\section*{How far apart can contact holes be on each of $n$ masks?}

\textbf{Question.} My memory capacitor holes form a triangular array with 40 nm between nearest centres. I want to split them over three ArF masks, one exposure each. How much spacing do I gain per mask, would two or four masks be a better choice, and how does the answer scale if the array or the optics change?

\subsection*{Answer}

Three masks multiply the centre distance by $\sqrt3$, four by $2$, and two by nothing at all. For your array, though, neither three nor four masks pass the diffraction limit worked out below.

\textbf{Conventions.} Let $d$ be the nearest centre distance of the full array and $s$ that within one mask, both at wafer scale. The masks carry the $n$ translates of one sublattice of index $n$. The vacuum wavelength is $\lambda$, and $\mathrm{NA}$ is the numerical aperture on the wafer side.

\textbf{Dimensional analysis.} Geometry contains one length, $d$, so $s/d$ is a pure number fixed by the sublattice. Optics adds the length $\lambda/\mathrm{NA}$, and hence one more group:
\begin{equation}
\frac{s}{d}=g,\qquad x=\frac{\mathrm{NA}\,d}{\lambda}.
\end{equation}

\subsubsection*{The bound}

Take a shortest nonzero vector $\mathbf v$ of the sublattice, with $|\mathbf v|=s$, and complete it to a reduced basis with $\mathbf u$, so that $|\mathbf u|\ge s$ and $|\mathbf u\cdot\mathbf v|\le s^2/2$. The squared cell area is then
\begin{equation}
|\mathbf u|^2s^2-(\mathbf u\cdot\mathbf v)^2\ \ge\ s^4-\tfrac14 s^4=\tfrac34 s^4 .
\end{equation}
The cell area is also $n\sqrt3\,d^2/2$, which gives
\begin{equation}
s\le\sqrt n\,d. \label{bound}
\end{equation}

Equality requires $|\mathbf u|=s$ and $|\mathbf u\cdot\mathbf v|=s^2/2$, which is a triangular sublattice. Let $\mathbf e_1,\mathbf e_2$ be array vectors of length $d$ at $60^\circ$. Since $\mathbf v=a\mathbf e_1+b\mathbf e_2$ with integers $a,b$, we have $s^2=d^2(a^2+ab+b^2)$, and equality forces
\begin{equation}
n=a^2+ab+b^2. \label{form}
\end{equation}
Conversely, given such $a,b$, rotate $\mathbf v$ by $60^\circ$ to get $-b\,\mathbf e_1+(a+b)\mathbf e_2$. The two vectors span a triangular sublattice of index $a(a+b)+b^2=n$, so the bound is reached.

\subsubsection*{Few masks and many masks}

The form \eqref{form} takes the values $1,3,4,7,\dots$ For $n=2$, $s^2/d^2$ must be a value of the form no larger than 2, so it is 1 and the gain is nil. Three masks take $a=b=1$; four take $a=2$, $b=0$.

Now suppose you may use up to $N$ masks. Every $s^2/d^2$ is a value of the form no larger than $N$, so the best gain is $\sqrt L$, where $L$ is the largest such value. A budget of five or six masks therefore still gives a gain of 2.

For large $N$ the shortfall can be bounded. Write $4(a^2+ab+b^2)=u^2+3b^2$ with $u=2a+b$. Choose the largest $b$ with $3b^2\le4N$, leaving $\rho=4N-3b^2<6b+3$. Then choose the largest $u\ge0$ of the same parity as $b$ with $u^2\le\rho$. It exists because $\rho$ has the parity of $b$. Since $(u+2)^2>\rho$, the final remainder is below $4\sqrt\rho+4$, so $N-L<\sqrt\rho+1$. With $b\le2\sqrt{N/3}$,
\begin{equation}
0\le\sqrt N-\sqrt L<\frac{\sqrt{4\sqrt3\,\sqrt N+3}+1}{\sqrt N}.
\end{equation}
The gain approaches $\sqrt N$, with a shortfall of order $N^{-1/4}$ at most.

\subsubsection*{Small and large $d\,\mathrm{NA}/\lambda$}

Let each mask pattern have the periods of its triangular sublattice. A plane wave from one source point produces transverse frequencies that differ by reciprocal lattice vectors. The pupil passes those within a disc of radius $\mathrm{NA}/\lambda$, so no intensity harmonic exceeds $2\,\mathrm{NA}/\lambda$. Adding the intensities of all source points does not change this.

The rows of a triangular lattice lie $\sqrt3\,s/2$ apart, so its lowest harmonic is $2/(\sqrt3\,s)$. Unless this fits below the cut-off, the image is uniform. With $s=\sqrt n\,d$, a necessary condition is
\begin{equation}
n\ \ge\ n_c=\frac{1}{3x^2}=\frac{\lambda^2}{3\,\mathrm{NA}^2d^2}. \label{nc}
\end{equation}

\begin{itemize}
\item \emph{Large $x$.} For $x\ge1/\sqrt3$ the condition admits a single mask. This is the crossover to splitting.
\item \emph{Small $x$.} The required number grows as $d^{-2}$. Square numbers have the form \eqref{form}, so the smallest admissible $n$ lies below $(\sqrt{n_c}+1)^2$. Hence
\begin{equation}
1\le\frac{n}{n_c}<1+2\sqrt3\,x+3x^2 ,
\end{equation}
and the correction for whole masks is at most linear in $x$ to leading order.
\end{itemize}

\subsubsection*{An array that is not quite triangular}

Keep the spacing $d$ within rows and multiply the row separation by $r$. Array vectors are $(i,\ j\sqrt3\,r)\,d/2$ with $i,j$ of equal parity. The three-mask sublattice has $3i$ in place of $i$. Comparing the shortest vectors, which have $(|i|,|j|)=(2,0)$, $(1,1)$ or $(0,2)$, gives the gain $g$ over the nearest distance of the stretched array:
\begin{equation}
g(r)=\begin{cases}
1, & r\le\frac13,\\[2pt]
2\sqrt3\,r/\sqrt{1+3r^2}, & \frac13\le r\le1,\\[2pt]
\frac12\sqrt{9+3r^2}, & 1\le r\le3,\\[2pt]
3, & r\ge3.
\end{cases}
\end{equation}
The crossovers are at $r=\frac13$, $1$ and $3$. The leading corrections are
\begin{equation}
g\simeq1+\tfrac94\left(r-\tfrac13\right),\qquad
g\simeq\sqrt3\left[1+\tfrac14(r-1)\right],\qquad
g\simeq3-\tfrac34(3-r),
\end{equation}
just above $\frac13$, on both sides of $1$, and just below $3$. A slight stretch thus lifts the gain above $\sqrt3$: the bound \eqref{bound} belongs to the triangular array. For an assumed $r=$ 1.05, your three masks would have a spacing of 70.2 nm.

\subsubsection*{Your numbers}

I assume $\lambda=$ 193 nm and $\mathrm{NA}=$ 1.35. Then $x=$ 0.280, $n_c=$ 4.26, and the smallest row separation allowed by the cut-off is $\lambda/(2\,\mathrm{NA})=$ 71.5 nm.

\begin{center}
\begin{tabular}{cccc}
masks & $s$ (nm) & row separation (nm) & condition \eqref{nc}\\ \hline
3 & 69.3 & 60 & fails\\
4 & 80 & 69.3 & fails\\
7 & 106 & 91.7 & met
\end{tabular}
\end{center}

So the three-mask split reaches its geometric bound, but under these assumptions each mask gives a uniform image. Three masks need $d\ge\lambda/(3\,\mathrm{NA})=$ 47.7 nm; four need $d\ge\lambda/(2\sqrt3\,\mathrm{NA})=$ 41.3 nm. If you keep both $d$ and $\lambda$, three masks require $\mathrm{NA}\ge\lambda/(3d)=$ 1.61.

Among splits into triangular masks, seven is the smallest number that meets the condition for your array. This count does not cover sublattices of other shapes, whose harmonics must be compared with the cut-off separately.

The bound $n_c$ falls as the array is widened, crossing the line for four masks at $d=$ 41.3 nm and the line for three at 47.7 nm. It is plotted against $d$ at fixed $\lambda=$ 193 nm and $\mathrm{NA}=$ 1.35, and a triangular split meets condition \eqref{nc} wherever its horizontal line lies on or above the curve. At your $d=$ 40 nm, only the line for seven masks does.

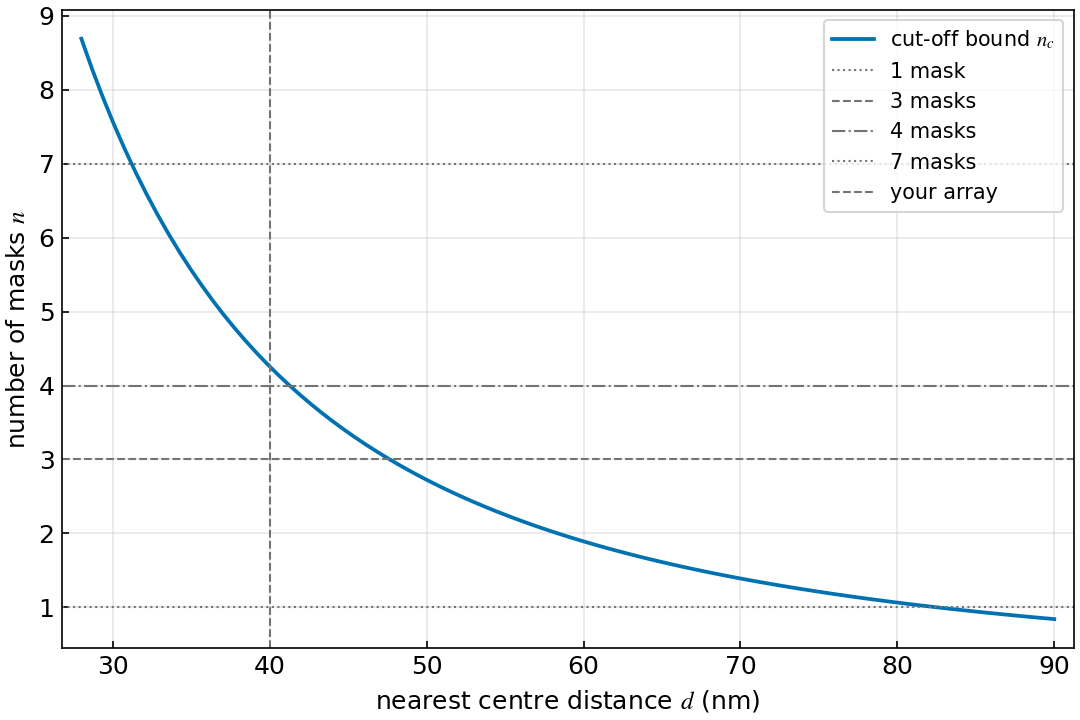

